# Why do supercritical Coulomb levels in a narrow-gap Weyl-type band follow a logarithmic law?

**Question.** I model a charged centre in a gapped Weyl-type semiconductor by the isotropic four-component Hamiltonian

$$H=v\,\boldsymbol\alpha\cdot\mathbf p+\beta\Delta+V(r),\qquad V=-\hbar v\,\frac{\zeta}{r}\ (r>R),\qquad \zeta=\frac{Ze^2}{4\pi\varepsilon_0\varepsilon_r\hbar v}.$$

The gap is $2\Delta$, the core has radius $R$, and I write $m=\Delta/\hbar v$. With $g=\sqrt{\zeta^2-\kappa^2}$, I have been told that for $mR\ll1$:

- the $n$-th level of channel $\kappa$ reaches the valence edge $-\Delta$ at $g\simeq n\pi/\ln(1/mR)$;
- for $|\kappa|=1$ the first critical coupling obeys $\zeta_{\rm cr}-1\simeq\pi^2/[2\ln^2(1/mR)]$;
- successive scales differ by $e^{-\pi/g}$;
- about $(g/\pi)\ln(1/mR)$ levels have dived.

Can this be derived in two independent ways, and what does each one assume?

---

## Answer

### Radial equations and the core

Set $\hbar=v=1$, so that energies are inverse lengths. Write $\psi=r^{-1}(G\,\Omega_\kappa,\ iF\,\Omega_{-\kappa})$ with $\Omega_{-\kappa}=-(\boldsymbol\sigma\cdot\hat{\mathbf r})\Omega_\kappa$; then $\kappa=-1$ is the channel whose upper component has $l=0$. The radial pair is

$$G'+\frac{\kappa}{r}G=(E+m-V)F,\qquad F'-\frac{\kappa}{r}F=-(E-m-V)G.$$

At the valence edge, $E=-m$, and for $r>R$ this becomes

$$rG'=-\kappa G+\zeta F,\qquad rF'=\kappa F+(2mr-\zeta)G. \tag{1}$$

Define $w=\zeta F/G-\kappa$, which equals $rG'/G$ by the first equation. Differentiating and using both equations gives

$$r\,w'=2m\zeta r-g^2-w^2. \tag{2}$$

The core enters through $\lambda$, the value of $w$ at $R$ for the solution regular at the origin. **Premise on the core:** $\lambda$ is finite and positive for couplings from zero up to the largest one considered, and it stays above a fixed positive bound for $\zeta\ge|\kappa|$ as $mR\to0$.

A flat core, $V=-\zeta/R$ for $r<R$, satisfies this for $\kappa=-1$ if the largest coupling is below $\pi/2$. There $G=\sin kr$ with $k^2=(\zeta/R)(\zeta/R-2m)$, so $\lambda=kR\cot kR\to\zeta\cot\zeta$ as $mR\to0$.

### Counting the thresholds

Write $V=-\zeta u(r)$ with $u>0$, and let $\partial$ denote $\partial/\partial\zeta$ at $E=-m$. The radial pair gives

$$(G\,\partial F-F\,\partial G)'=-u\,(G^2+F^2).$$

Integrating from the origin shows that $F/G$ at $R$ falls with $\zeta$ for the inner solution. Integrating from infinity shows that it rises for the decaying outer solution. The two therefore turn past each other in one direction, and each match is one threshold.

For $\zeta\le|\kappa|$ there is no match. By (2), a solution with $w\ge0$ anywhere outside keeps $w>0$ at larger $r$, so it does not decay. Hence the decaying solution has $w<0$ and no zeros of $G$, whereas $\lambda>0$.

As $\zeta$ rises further, the outer $w(R)$ climbs through $\lambda$, passes through infinity and returns from below. Each passage through infinity adds one zero of $G$ outside $R$. The $n$-th threshold state thus has $n-1$ zeros there. Since $dE/d\zeta=-\langle u\rangle<0$ by the Hellmann–Feynman theorem, levels arrive from above, and each threshold adds one dived level.

### Derivation 1: solve the threshold problem with a Bessel function

Eliminate $F$ from (1):

$$r(rG')'=(2m\zeta r-g^2)\,G.$$

With $x=\sqrt{8m\zeta r}$ one has $r\,d/dr=\tfrac12x\,d/dx$, and the equation becomes

$$\left(x\frac{d}{dx}\right)^2G=(x^2-4g^2)\,G .$$

The decaying solution is $G=K_{2ig}(x)$. Its small-argument form is

$$K_{2ig}(x)\simeq\sqrt{\frac{\pi}{2g\sinh2\pi g}}\;\sin\theta,\qquad \theta(r)=g\ln\frac{1}{2m\zeta r}+\arg\Gamma(1+2ig),$$

where $\arg\Gamma$ is the continuous branch that vanishes at $g=0$. Since $r\theta'=-g$, the matching condition is $-g\cot\theta(R)=\lambda$. With $\Lambda=\ln(1/mR)$ this reads

$$\Phi\equiv g\,(\Lambda-\ln2\zeta)+\arg\Gamma(1+2ig)+\arctan\frac g\lambda=n\pi. \tag{3}$$

For small $mR$, $\Phi$ starts from $0^+$ at $g=0^+$. The counting above then identifies $n=1,2,\dots$ with the successive thresholds.

**Threshold law.** Fix $n$ and let $\Lambda\to\infty$. The last two terms of (3) are bounded, so $g\to0$. Then $\arg\Gamma(1+2ig)=-2\gamma g+O(g^3)$, with $\gamma$ Euler's constant. With $\lambda_0=\lambda(\zeta=|\kappa|)$ at $mR\to0$,

$$g_n=\frac{n\pi}{\Lambda-\ln(2|\kappa|)-2\gamma+1/\lambda_0}+O(\Lambda^{-4})\simeq\frac{n\pi}{\ln(1/mR)}.$$

Expanding $\zeta_n=\sqrt{\kappa^2+g_n^2}$ gives

$$\zeta_n-|\kappa|\simeq\frac{n^2\pi^2}{2|\kappa|\ln^2(1/mR)},$$

which is the quoted critical coupling for $n=|\kappa|=1$.

**Tower.** Now fix $\zeta>|\kappa|$ and vary the gap or the core radius. In (3), raising $n$ by one raises $\Lambda$ by $\pi/g$:

$$\frac{(mR)_{n+1}}{(mR)_n}=e^{-\pi/g}.$$

**Count.** At fixed $g$ the number of dived levels is $\lfloor\Phi/\pi\rfloor\simeq(g/\pi)\ln(1/mR)$. This is the number for one $\kappa$ and one magnetic quantum number; the channel has $2|\kappa|$ such copies.

The threshold curves spread apart as $\zeta$ falls toward 1. Each shows the value of $mR$ at which the $n$-th level reaches the valence edge, from (3) for the flat core with $\kappa=-1$ and $\lambda=\zeta\cot\zeta$. At fixed $\zeta$ neighbouring curves differ by the factor $e^{-\pi/g}$, and each curve crossed on the way down adds one dived level.

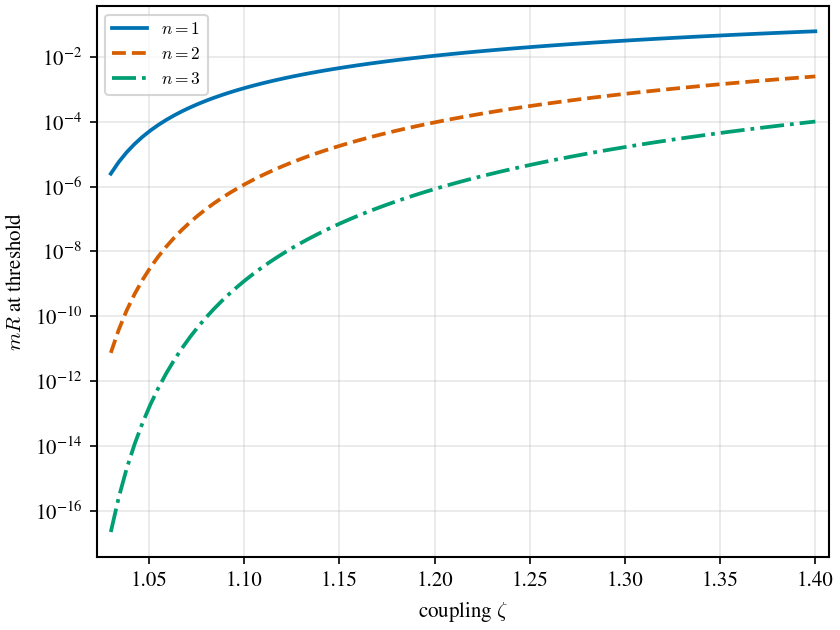

**Energies at zero gap.** For $m=0$ the outer equations depend on $r$ through $Er$. An outgoing solution therefore behaves as $A(Er)^{ig}+B(Er)^{-ig}$ for $|E|r\ll1$, with $A/B$ independent of $|E|$. Matching to $\lambda$ fixes $(ER)^{2ig}$. If a complex $E$ with $|E|R\ll1$ solves this leading-order condition, so does $E\,e^{-\pi/g}$: the quasi-bound levels form the same geometric tower.

### Derivation 2: follow the ratio of the two components

This route solves no second-order equation. Put $t=\ln(2m\zeta r)$ in (2):

$$\frac{dw}{dt}=e^t-g^2-w^2. \tag{4}$$

The core sits at $t=-L$, with $L=\Lambda-\ln2\zeta$. At a zero of $G$, $w$ runs to $-\infty$ and re-enters at $+\infty$.

**Tower and count.** Fix $g>0$. As $t\to-\infty$ the term $e^t$ vanishes, and one full passage of $w$ takes the "time"

$$\int_{-\infty}^{\infty}\frac{dw}{w^2+g^2}=\frac{\pi}{g}.$$

The decaying solution thus meets the value $\lambda$ at values of $L$ whose spacing tends to $\pi/g$. That is the ratio $e^{-\pi/g}$ between successive $mR$. The zeros of $G$ have the same spacing, and the number of dived levels differs from the number of zeros by at most one, so it grows as $gL/\pi\simeq(g/\pi)\ln(1/mR)$.

**Threshold law, upper bound.** Here $g$ itself tends to zero, so the effect of $e^t$ has to be bounded. Choose $b$ with $0<b<L$. For $t\le-b$ we have $e^t\le e^{-b}$. If $q^2=g^2-e^{-b}>0$, then

$$\frac{dw}{dt}\le-(w^2+q^2).$$

Writing $w=q\cot\chi$ gives $d\chi/dt\ge q$. The $n$-th threshold state has $n-1$ zeros, so $\chi$ advances by less than $n\pi$, and $q(L-b)<n\pi$. With $b=3\ln L$,

$$g_n^2<\frac1{L^3}+\frac{n^2\pi^2}{(L-3\ln L)^2}. \tag{5}$$

If $q^2\le0$, (5) holds trivially. It shows that $g_n\to0$, so $g_n<1$ for large $L$.

**Threshold law, lower bound.** Let $a=\sqrt{1-g^2}$. If $w(0)\ge-a$, then (4) drives $w$ to positive values for $t>0$, and $|G|$ grows. A zero of $G$ at $t\ge0$ has the same effect. A bound state therefore has $w(0)<-a$ and all its zeros at $t<0$. Now write $w=g\cot\varphi$, which turns (4) into

$$\frac{d\varphi}{dt}=g-\frac{e^t}{g}\sin^2\varphi\le g.$$

The phase starts at $\arctan(g/\lambda)$ and at $t=0$ exceeds $n\pi-\arcsin g$. Hence $gL>n\pi-\arcsin g-\arctan(g/\lambda)$. Using $\arcsin g\le\pi g/2$ and $\arctan(g/\lambda)\le g/\lambda$,

$$g_n>\frac{n\pi}{L+\pi/2+1/\lambda}. \tag{6}$$

Bounds (5) and (6) together force $g_nL/(n\pi)\to1$. Since $L-\ln(1/mR)$ stays bounded, $g_n\simeq n\pi/\ln(1/mR)$, and $\zeta_n$ follows from $\zeta_n^2=\kappa^2+g_n^2$.

### Numbers for the flat core

For $\kappa=-1$ and $n=1$, the root of (3) lies between the two bounds:

| $mR$ | bound (6) | root of (3) | bound (5) | $\pi/\ln(1/mR)$ |
|---|---|---|---|---|
| 10⁻¹⁰ | 0.1233 | 0.1379 | 0.2417 | 0.1364 |
| 10⁻³⁰ | 0.04393 | 0.04567 | 0.05642 | 0.04548 |
| 10⁻⁹⁰ | 0.01498 | 0.01518 | 0.01649 | 0.01516 |

For a model centre with $Z=1$, take the assumed values $v=$ 1.7 × 10⁵ m/s, $\varepsilon_r=$ 10 and $R=$ 0.5 nm. Then $\zeta=$ 1.29 and $g=$ 0.810. To leading order in $mR$, (3) puts the first level at the valence edge when $\Delta=$ 6.42 meV and the second when $\Delta=$ 0.133 meV. Their ratio is $e^{-\pi/g}=$ 0.0207.

### What each route assumes

**Both** assume the isotropic linear band model, one static centre with an unscreened $1/r$ tail outside $R$, and the premise on $\lambda$. The threshold law is the limit $mR\to0$ at fixed $n$; the count is the same limit at fixed $g$.

**Derivation 1** uses the $1/r$ tail at every $r>R$ to obtain the Bessel function, and its small-argument form at $R$. In return it fixes the constant beside the logarithm.

**Derivation 2** uses the sign and growth of the mass term in (4), its decay at small $r$, and the comparison of first-order equations. It needs no special function. It yields the leading logarithm with two-sided bounds, and leaves the constant beside it undetermined.